# How an all-programmed NAND page responds to changes

**Question.** Every floating gate on one word line of a model 30 nm NAND array receives 200 electrons. Predict the sign and size of the change in the threshold shift if (a) the lateral coupling is doubled, (b) the channel capacitance rises by a quarter, (c) the control-gate capacitance rises by a quarter, (d) every second cell is left neutral, (e) a second word line is placed alongside and programmed. Each change starts from the original page.

**Student:** In (a) I expect the shift to grow. A cell's own charge shifts its threshold, the neighbours add interference on top, and more coupling adds more.

**Lecturer:** Fix the premises first. Each floating gate has capacitance $C_{\rm cg}$ to the shared control gate, at potential $V_{\rm cg}$, and $C_{\rm ch}$ to its channel, held at zero. Gates $i$ and $j$ have mutual capacitance $C_{ij}=C_{ji}\ge0$. All capacitances are constant, and there are no others. A cell is at threshold when its floating-gate potential $V_i$ reaches a fixed value $V^*$. Its charge, negative for electrons, is

$$Q_i=C_{\rm cg}(V_i-V_{\rm cg})+C_{\rm ch}V_i+\sum_{j\ne i}C_{ij}(V_i-V_j).$$

Put $C_0=C_{\rm cg}+C_{\rm ch}$ and let $\mathbf 1$ be the vector of ones. Then

$$K\mathbf V=\mathbf Q+C_{\rm cg}V_{\rm cg}\mathbf 1,\tag{1}$$

with $K_{ii}=C_0+\sum_{j\ne i}C_{ij}$ and $K_{ij}=-C_{ij}$. The matrix is invertible, because $\mathbf V^{\mathsf T}K\mathbf V=C_0\sum_iV_i^2+\sum_{i<j}C_{ij}(V_i-V_j)^2$ is positive for nonzero $\mathbf V$.

**Student:** And its inverse is full of mutual capacitances.

**Lecturer:** They cancel in each row sum: $K\mathbf 1=C_0\mathbf 1$, so $K^{-1}\mathbf 1=\mathbf 1/C_0$. Hence $V_i=(K^{-1}\mathbf Q)_i+C_{\rm cg}V_{\rm cg}/C_0$. Setting $V_i=V^*$ gives the neutral threshold $C_0V^*/C_{\rm cg}$ and, measured from it, the shift

$$\Delta V_i=-\frac1{C_{\rm cg}}\sum_jw_{ij}Q_j,\qquad w=C_0K^{-1},\qquad\sum_jw_{ij}=1.\tag{2}$$

Add the same $Q$ to every cell, and each threshold moves by

$$S=-\frac{Q}{C_{\rm cg}},\tag{3}$$

whatever the mutual capacitances are. This is the sum rule. All floating gates sit at one potential, so the capacitors between them hold no charge.

**Student:** But $-Q/C_{\rm cg}$ is what the cell's own charge should give. That leaves nothing for the neighbours.

**Lecturer:** Its own charge gives less. Put electrons on a single cell. A control-gate step $S$ would restore its potential if the neighbours stayed where they were. But they share the control gate, so they rise and pull the cell up with them. A smaller step suffices.

To find how much smaller, take an infinite row with capacitance $C_x$ between nearest neighbours and none between more distant cells. Write $r=C_x/C_0$, and $w_n$ for the weight at a displacement of $n$ cells. The equation $Kw=C_0$ times the identity reads

$$(1+2r)w_n-r(w_{n-1}+w_{n+1})=\delta_{n0}.$$

Try $w_n=w_0\lambda^{|n|}$ with $0<\lambda<1$. The equations with $n\ne0$ require $r(1-\lambda)^2=\lambda$, and the one with $n=0$ then gives

$$w_0=\frac{1-\lambda}{1+\lambda}=\frac1{\sqrt{1+4r}}.\tag{4}$$

The cell's own part of the shift is $w_0S$. The neighbours supply $2Sw_0\lambda/(1-\lambda)=(1-w_0)S$, and the two parts add to $S$.

**Student:** How large are they for our page?

**Lecturer:** The cells are squares of side 30 nm, separated by gaps of the same size. Assume parallel-plate capacitors with relative permittivity 4. Assume also a tunnel dielectric of 8 nm over the cell area, a control-gate dielectric of 12 nm over 3 times that area, and sidewalls facing each other over a height of 30 nm. All the numbers that follow belong to this model.

The capacitances are $C_{\rm ch}$ = 3.98 × 10⁻¹⁸ F, $C_{\rm cg}$ = 7.97 × 10⁻¹⁸ F and $C_x$ = 1.06 × 10⁻¹⁸ F, so $C_{\rm ch}$ is a third of $C_0$. They give $r$ = 0.0889, $\lambda$ = 0.0759 and $w_0$ = 0.859. The page shifts by $S$ = 4.02 V, of which the neighbours supply 0.57 V.

**Student:** Then in (a) the total stays put. Does the neighbours' part at least double?

**Lecturer:** It grows by less. Their share $f(r)=1-(1+4r)^{-1/2}$ vanishes at $r=0$, has slope $2(1+4r)^{-3/2}>0$ and has curvature $-12(1+4r)^{-5/2}<0$. For such a function $f(r)/r$ falls as $r$ rises, so $f(r)<f(2r)<2f(r)$. The own part loses what the neighbours gain.

As $r$ rises in the figure, with $C_{\rm cg}$, $C_{\rm ch}$ and the 200 electrons per cell held fixed, the own part $w_0S$ falls and the neighbours' part $(1-w_0)S$ grows ever more slowly, while their sum stays at 4.02 V. The two parts become equal only at $r=3/4$, far beyond our page's $r$ = 0.0889, which the vertical line marks.

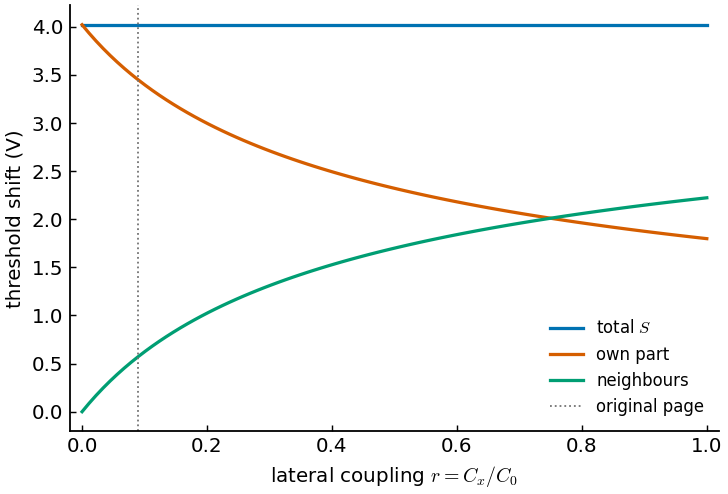

**Student:** In (b) I still expect a larger shift. More channel capacitance weakens the control gate's hold on the floating gate.

**Lecturer:** It weakens the charge's hold by the same factor, since on the uniform page $V_i=(Q+C_{\rm cg}V_{\rm cg})/C_0$. At fixed $V^*$ the neutral threshold is multiplied by 13/12, as $C_0$ is, but the shift from it is unchanged. Meanwhile $r$ drops by 1/13, so the neighbours' part should drop by less than 1/13.

**Student:** And in (c), stronger control-gate coupling makes the shift smaller?

**Lecturer:** Yes, because a smaller voltage now compensates the same charge. By (3) the total falls to 4/5 of its value. Since $r$ falls too, the neighbours' part should lose more than a fifth. Now calculate with (3) and (4):

| Case | $r$ | Own part (V) | Neighbours (V) | Total (V) |
|---|---|---|---|---|
| Original page | 0.0889 | 3.45 | 0.57 | 4.02 |
| (a) $C_x$ doubled | 0.178 | 3.07 | 0.95 | 4.02 |
| (b) $C_{\rm ch}$ up a quarter | 0.0821 | 3.49 | 0.53 | 4.02 |
| (c) $C_{\rm cg}$ up a quarter | 0.0762 | 2.82 | 0.40 | 3.22 |

The neighbours' part is multiplied by 1.67 in (a). It drops by 6.2% in (b) and by 29% in (c), all as predicted.

**Student:** If $C_x$ drops out of the total, why should I care about it?

**Lecturer:** Because it returns when the charges differ, as in (d). All the weights are positive, so removing electrons anywhere lowers every threshold. Each charged cell loses its two nearest contributions, $2w_0\lambda S$ = 0.524 V, and further ones from distances 3, 5 and so on.

To calculate the whole loss, write the pattern as $Q_j=\tfrac12Q+\tfrac12Q(-1)^j$. The uniform half obeys the sum rule. The alternating half is an eigenvector of $K$ with eigenvalue $C_0+4C_x$, so (2) gives

$$\Delta V_\pm=\frac S2\left(1\pm\frac1{1+4r}\right),$$

with the upper sign for charged cells. They shift by 3.49 V, a loss of 0.527 V. The neutral cells shift upward by the same 0.527 V, because the pattern and its complement together make the full page.

**Student:** Then (e) should change nothing. With both word lines programmed, the charge is uniform again.

**Lecturer:** The charge is uniform, but the cells no longer share one control gate. Let the second line be identical to the first, with its control gate held at a fixed $V_{\rm p}$. Each control gate couples to its own floating gates alone. Facing cells are joined by $C_y$, assumed to be 2 times $C_x$. Electrons on the second line pull our floating gates down, and our control gate must compensate for them too. I predict a larger shift.

Let each cell of the second line carry $Q'$ and sit at potential $U$, while ours sit at $V$. The $C_x$ terms vanish within each uniform line, leaving

$$(C_0+C_y)V-C_yU=Q+C_{\rm cg}V_{\rm cg},$$

$$(C_0+C_y)U-C_yV=Q'+C_{\rm cg}V_{\rm p}.$$

Measure the shift from the state with both lines neutral. At threshold $V=V^*$, so the second equation says that $Q'$ changes $U$ by $Q'/(C_0+C_y)$. The first then gives

$$\Delta V=-\frac1{C_{\rm cg}}\left(Q+\frac{C_y}{C_0+C_y}\,Q'\right).$$

**Student:** So a neutral second line leaves the shift at $S$.

**Lecturer:** Yes. Programming it with $Q'=Q$ adds the fraction $C_y/(C_0+C_y)$ of $S$, here 0.61 V, for a total of 4.63 V. The contributions from our own word line sum to $-Q/C_{\rm cg}$, and the contribution from the other line comes on top.